Two decaying waves share one periodic potential and agree at every whole period, yet their energies differ. The energies aren't marked on the curves, but the shape between the dots contains them. The model is one particle in one dimension, with $V=2m\,\mathrm{sn}^2(x|m)$, $m=0.6$, solved numerically; $x$ is position in units of a length $\ell$, $\mathrm{sn}$ is the Jacobi elliptic function, and energies are in units of $\varepsilon=\hbar^2/2M\ell^2$, with $M$ the particle's mass.

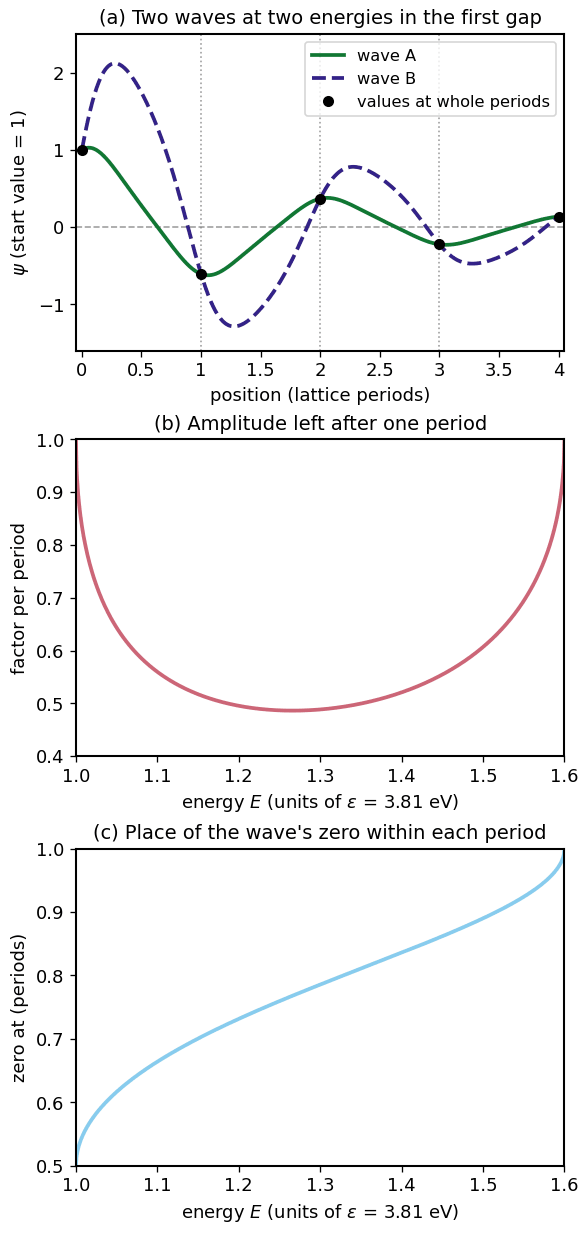

**The dots.** In a gap, translation by one period multiplies a suitable real solution by a real $\mu$ with $|\mu|<1$. In this first gap $\mu$ is negative, so the black dots alternate in sign and shrink geometrically. The dot at position 1 gives $|\mu|\approx0.6$. A horizontal line at that height cuts the curve in (b) twice, so the dots alone leave two candidate energies.

**The zero.** The potential is even, so $\psi(-x)$ is also a solution, with multiplier $1/\mu$. The product $\psi(x)\psi(-x)$ is therefore periodic. For this potential it is proportional to

$$y=\tfrac12V(x)+E-1-m .$$

A zero of $\psi$ must then lie where

$$V=2(1+m-E).$$

At the lower edge, $E=1$, this is the barrier top, half a period from the wells; at the upper edge, $E=1.6$, it is the well bottom, at a whole period. Between them the zero of the right-decaying wave moves through the right half of the period, as (c) shows. Both ends of that curve are vertical because $V$ is parabolic at its extrema: a linear change in energy moves the zero by a square root.

**Reading the energy.** The solid green wave first crosses zero near 0.63. Carried to (c), this gives $E\approx1.07$, which selects the left-hand candidate in (b). Now take the first zero of the dashed wave through (c): the energy found there must return to the same height in (b), on the other branch.

**Why there are two branches.** The energy derivative of $\ln|\mu|$ is proportional to the period average of $y$, divided by $\sqrt{(E-m)(E-1)(1+m-E)}$. The root makes the curve in (b) vertical at both gap edges. The average rises linearly with $E$ and changes sign once, which produces the single minimum.

That minimum lies to the left of midgap, so the two branches aren't mirror images. Near an edge, the energy offset for a given decay rate scales as $1/|M^*|$, where $M^*$ is the effective mass. Its magnitude is $0.29M$ at the lower edge and $0.19M$ at the upper. The dashed wave accordingly sits farther from its edge than the green wave does from its own, although both lose the same fraction per period.